ADIABATIC THEOREM: SOLUTION KEY
Field strength and tilt rate from the spin flips of a donor electron

QUESTION

The electron spin of a phosphorus donor in silicon is modelled as a spin 1/2 in a magnetic field of fixed magnitude B. The field tilts in the x–z plane, and the Hamiltonian is

H(t) = ½ g μB B (σx sin θ + σz cos θ), θ = ωt, ω > 0.

The g factor is assumed to be 2, isotropic and free of error. The coupling to the donor nucleus and all relaxation are left out. Until t = 0 the field rests along z and the spin occupies the lower level. The field then tilts at the constant rate ω. At a chosen time t the tilt is stopped, and the population P of the upper level in the field then present is read.

The readings below are made for the exercise and rounded as data are.

Reading 1: stop at τ = 0.5 ns, P₁ = 0.0234
Reading 2: stop at 2τ = 1.00 ns, P₂ = 0.0361
Reading 3: stop at 3τ/2 = 0.750 ns, P₃ = 0.0361

Each population has an independent standard error u = 0.0002. The clock has a relative standard error of 0.2 % in its scale, common to all three times. With Ω = gμB B/ħ and W = √(Ω² + ω²), it is known beforehand that 0 < Wτ < 2π.

(a) Derive the coupled amplitude equations in the instantaneous eigenbasis. [5 marks]
(b) Apply them to the tilting field and find P(t). [6 marks]
(c) Infer ω and B from readings 1 and 2, and use reading 3 to select the root. [6 marks]
(d) Derive how the errors of the data carry through to ω, B and ω/Ω. [6 marks]
(e) Find what the same data would give if P(t) were taken to first order in the coupling. [3 marks]

SOLUTION

(a) Amplitude equations

Premises: H(t) has a discrete, nondegenerate spectrum along the path, and its complete set of orthonormal eigenvectors |n(t)⟩ is differentiable in t. They obey H|n⟩ = Eₙ|n⟩. Expand the state as

ψ(t) = Σₙ cₙ(t) exp(−(i/ħ)∫Eₙ dt′) |n(t)⟩,

with all phase integrals running from 0 to t. In iħ dψ/dt = Hψ, the derivative of each phase factor produces Eₙ and cancels the right-hand side. What remains is

Σₙ exp(−(i/ħ)∫Eₙ dt′) [ (dcₙ/dt)|n⟩ + cₙ|dn/dt⟩ ] = 0.

Projection on ⟨m| and multiplication by exp((i/ħ)∫Eₘ dt′) give

dcₘ/dt = −Σₙ cₙ ⟨m|dn/dt⟩ exp((i/ħ)∫(Eₘ − Eₙ) dt′). (1)

The sum includes n = m. For m ≠ n the coupling follows from differentiating the eigenvalue equation:

(dH/dt)|n⟩ + H|dn/dt⟩ = (dEₙ/dt)|n⟩ + Eₙ|dn/dt⟩.

Projection on ⟨m| removes the term in dEₙ/dt and turns H into Eₘ, so that

⟨m|dn/dt⟩ = ⟨m|dH/dt|n⟩ / (Eₙ − Eₘ), m ≠ n. (2)

For m = n, differentiating ⟨n|n⟩ = 1 gives 2 Re⟨n|dn/dt⟩ = 0. The diagonal term is therefore imaginary: ⟨n|dn/dt⟩ = i aₙ with aₙ real. The vectors exp(iχₙ)|n⟩ are equally good eigenvectors, and their diagonal term is i(aₙ + dχₙ/dt). The choice χₙ(t) = −∫aₙ dt′ makes it zero along an open path. This change of phase leaves every |cₙ|² as it was.

If the path closes and the original |n⟩ is single-valued on it, the rephased vector returns multiplied by exp(−i∮aₙ dt). This factor is the Berry phase factor of level n.

Marks: expansion and cancellation 2, equation (1) 1, equation (2) 1, diagonal term 1.

(b) The tilting field

The instantaneous levels are E₊ = ħΩ/2 and E₋ = −ħΩ/2. In the basis of σz, real eigenvectors are

|+⟩ = (cos θ/2, sin θ/2), |−⟩ = (−sin θ/2, cos θ/2).

Real normalised vectors have ⟨n|dn/dt⟩ = 0, so the diagonal terms are absent without further rephasing. The derivative of the Hamiltonian is

dH/dt = ½ħΩω (σx cos θ − σz sin θ),

and multiplying out the matrix gives (σx cos θ − σz sin θ)|−⟩ = |+⟩. Hence ⟨+|dH/dt|−⟩ = ½ħΩω. This element is real, so exchanging the two states leaves it unchanged. With the energy differences of equation (2),

⟨+|d−/dt⟩ = ½ħΩω/(−ħΩ) = −ω/2, ⟨−|d+/dt⟩ = +ω/2.

Equation (1) becomes

dc₊/dt = (ω/2) c₋ exp(iΩt),
dc₋/dt = −(ω/2) c₊ exp(−iΩt), (3)

with c₋(0) = 1 and c₊(0) = 0. Differentiating the first line and eliminating c₋ gives

d²c₊/dt² − iΩ dc₊/dt + (ω²/4) c₊ = 0.

The trial form exp(iλt) requires λ² − Ωλ − ω²/4 = 0, so λ = (Ω ± W)/2. The initial values c₊ = 0 and dc₊/dt = ω/2 then fix

c₊ = (ω/W) exp(iΩt/2) sin(Wt/2),
c₋ = exp(−iΩt/2) [cos(Wt/2) + i(Ω/W) sin(Wt/2)].

The population of the upper level is

P(t) = A sin²(Wt/2), A = ω²/(Ω² + ω²). (4)

After the stop H is constant, both couplings vanish, and the population keeps the value it had at the stop. Since P ≤ A ≤ (ω/Ω)², the population of the upper level tends to zero with ω/Ω whatever the duration of the tilt. This is the adiabatic theorem for this path.

Check by a second route: put ψ = exp(−iωtσy/2)φ. The unitary factor turns the σz eigenvectors into |+⟩ and |−⟩, and φ obeys i dφ/dt = ½(Ωσz − ωσy)φ. The operator Ωσz − ωσy has the square W². The propagator of φ is therefore

cos(Wt/2) − i[(Ωσz − ωσy)/W] sin(Wt/2).

Its off-diagonal elements have the modulus (ω/W)|sin(Wt/2)|, in agreement with equation (4).

Marks: eigenvectors and couplings 2, equations (3) 1, solution 2, equation (4) 1.

(c) Inversion of the readings

Let x = Wτ/2. The prior knowledge places x between 0 and π. Readings 1 and 2 are modelled by

P₁ = A sin²x, P₂ = A sin²2x = A (2 sin x cos x)².

Their ratio is free of A:

cos x = ±½√(P₂/P₁), A = P₁/(1 − cos²x) = 4P₁²/(4P₁ − P₂). (5)

The two signs belong to x and π − x. Both roots have the same A and reproduce readings 1 and 2 equally well, so a further reading is needed to choose between them. Reading 3 is modelled by A sin²(3x/2). With q = cos x,

sin²(3x/2) = ½(1 − cos 3x) = ½(1 + 3q − 4q³) = ½(1 − q)(1 + 2q)².

Division by sin²x = (1 − q)(1 + q) gives the prediction

P₃ = P₁ (1 + 2q)² / [2(1 + q)]. (6)

The data give |q| = 0.621. Equation (6) then predicts:

q > 0: P₃ = 0.0363
q < 0: P₃ = 0.00181

The reading is 0.0361. It lies 171 times u above the second prediction, and the root q < 0 is rejected. That root would have meant a field of 50.0 mT.

The selection of the root by reading 3 is illustrated by P(t) from equation (4), drawn with the common height A = 0.0381 and with W = 3.60 ns⁻¹ for q > 0 and W = 8.96 ns⁻¹ for q < 0. Both curves pass through readings 1 and 2. At 3τ/2 the curve for q > 0 runs close to the reading, while the curve for q < 0 is near zero.

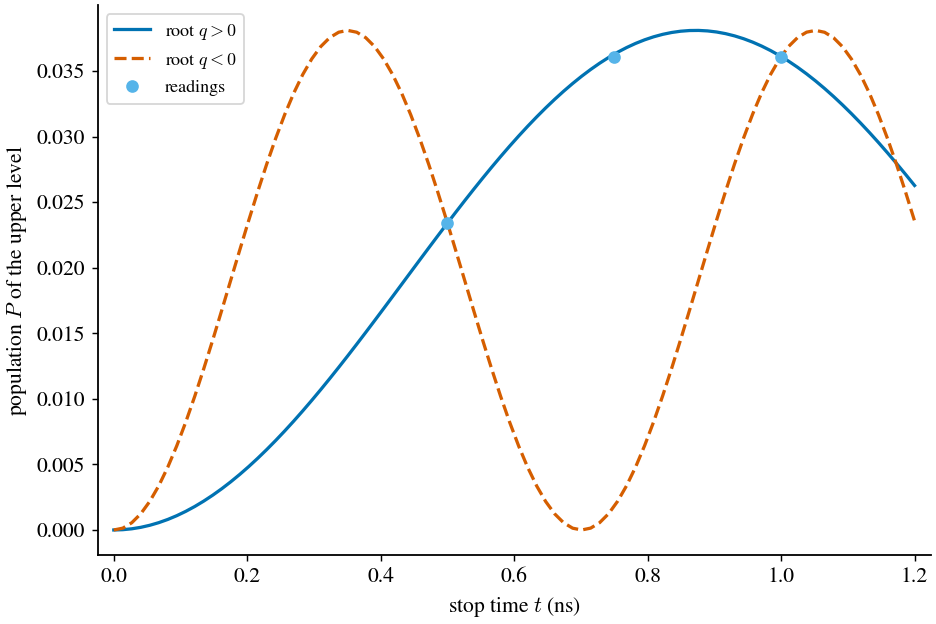

For the accepted root:

x = arccos q = 0.9007
A = 0.0381
W = 2x/τ = 3.60 ns⁻¹

Equation (4) gives ω = W√A and Ω = W√(1 − A), and therefore

ω = 0.703 ns⁻¹
Ω = 3.53 ns⁻¹
B = ħΩ/(gμB) = 20.1 mT

Angular frequencies are in radians per nanosecond. At the stop of reading 2 the field has tilted by 2ωτ, which is 40.3 degrees. The populations depend on ω², so the sense of the tilt cannot be inferred from them; the positive sign is the convention of the question.

Marks: equation (5) 2, use of reading 3 2, values 2.

(d) Errors

All errors are carried to first order. Write ε₁ = δP₁/P₁, ε₂ = δP₂/P₂, η = δτ/τ and k = cot x.

From cos²x = P₂/(4P₁), the logarithmic differential is −2 tan x δx = ε₂ − ε₁. Hence

δx/x = (k/2x)(ε₁ − ε₂). (7)

From A = P₁/sin²x one has δA/A = ε₁ − 2k δx, and with equation (7)

δA/A = (1 − k²)ε₁ + k²ε₂. (8)

Since W = 2x/τ, δW/W = δx/x − η. The definitions of ω and Ω then give

δω/ω = [k/2x + (1 − k²)/2] ε₁ + [−k/2x + k²/2] ε₂ − η,

δΩ/Ω = [k/2x − A(1 − k²)/(2(1 − A))] ε₁ − [k/2x + Ak²/(2(1 − A))] ε₂ − η. (9)

The two coefficients in δω/ω add up to 1/2. This is as it must be: a common factor in both populations leaves x alone and multiplies A by that factor, and ω varies as √A. The relative error of B is that of Ω, because g is taken as free of error.

The relative standard errors of the data are u/P₁ = 0.85 % and u/P₂ = 0.55 %. Their contributions to the results are:

Source: P₁. To ω: 0.53 %. To B: 0.37 %.
Source: P₂. To ω: 0.070 %. To B: 0.25 %.
Source: clock. To ω: 0.2 %. To B: 0.2 %.

Reading 1 is the largest source in both cases. The three sources are independent, so their contributions add in quadrature:

ω = (0.7032 ± 0.0040) ns⁻¹
B = (20.09 ± 0.10) mT

The errors of ω and Ω come from the same sources and are not independent. The ratio ω/Ω = √(A/(1 − A)) must therefore be treated by itself:

δ(ω/Ω)/(ω/Ω) = (δA/A) / [2(1 − A)]. (10)

The clock error has dropped out. With equation (8) the result is

ω/Ω = 0.1990 ± 0.0005.

Its relative error, 0.25 %, is smaller than that of ω, 0.58 %, and that of Ω, 0.49 %.

Reading 3 tests the accepted root quantitatively. Differentiating the logarithm of equation (6), with δq/q = (ε₂ − ε₁)/2, gives for the predicted value

δP₃/P₃ = (1 − s)ε₁ + sε₂, s = q(3 + 2q) / [2(1 + 2q)(1 + q)].

The clock scale does not enter, because the ratios of the three times are unaffected by it. The reading minus the prediction is −1.8 × 10⁻⁴. The standard error of this difference, with the error u of reading 3 included, is 2.9 × 10⁻⁴. The reading and the model agree within one standard error.

The choice of τ governs the quality of the inversion. At fixed A and u, the part of δx/x that stems from reading 2 has the size

(k/2x)(u/P₂) = u / (8x A sin³x cos x), 0 < x < π/2.

This grows without bound as x → 0 and as x → π/2. In the first limit the stops come too early for the oscillation to show its period. In the second limit reading 2 falls on a zero of P(t).

Marks: equations (7) and (8) 2, equations (9) 2, numerical errors 1, ratio 1.

(e) First order in the coupling

To first order, c₋ is replaced by 1 in the first of equations (3). Integration gives

c₊ = (ω/2)∫₀ᵗ exp(iΩt′) dt′ = (ω/Ω) exp(iΩt/2) sin(Ωt/2),

and thus P(t) = (ω/Ω)² sin²(Ωt/2). This has the same form as equation (4), so the data yield the same x and the same height A. They are now read as Ω₁ = 2x/τ = W and ω₁ = Ω₁√A.

The tilt rate is therefore ω₁ = W√A = ω, with no change at all. The level splitting, however, is replaced by W, and the inferred field becomes

B₁ = ħW/(gμB) = B/√(1 − A) = 20.5 mT.

This is 1.96 % above the field found in (c), a shift of 4.0 standard errors of B. For these data the inference of the field thus needs the solution of both coupled equations, while the inference of the tilt rate does not.

Marks: first-order population 1, unchanged ω 1, shifted B 1.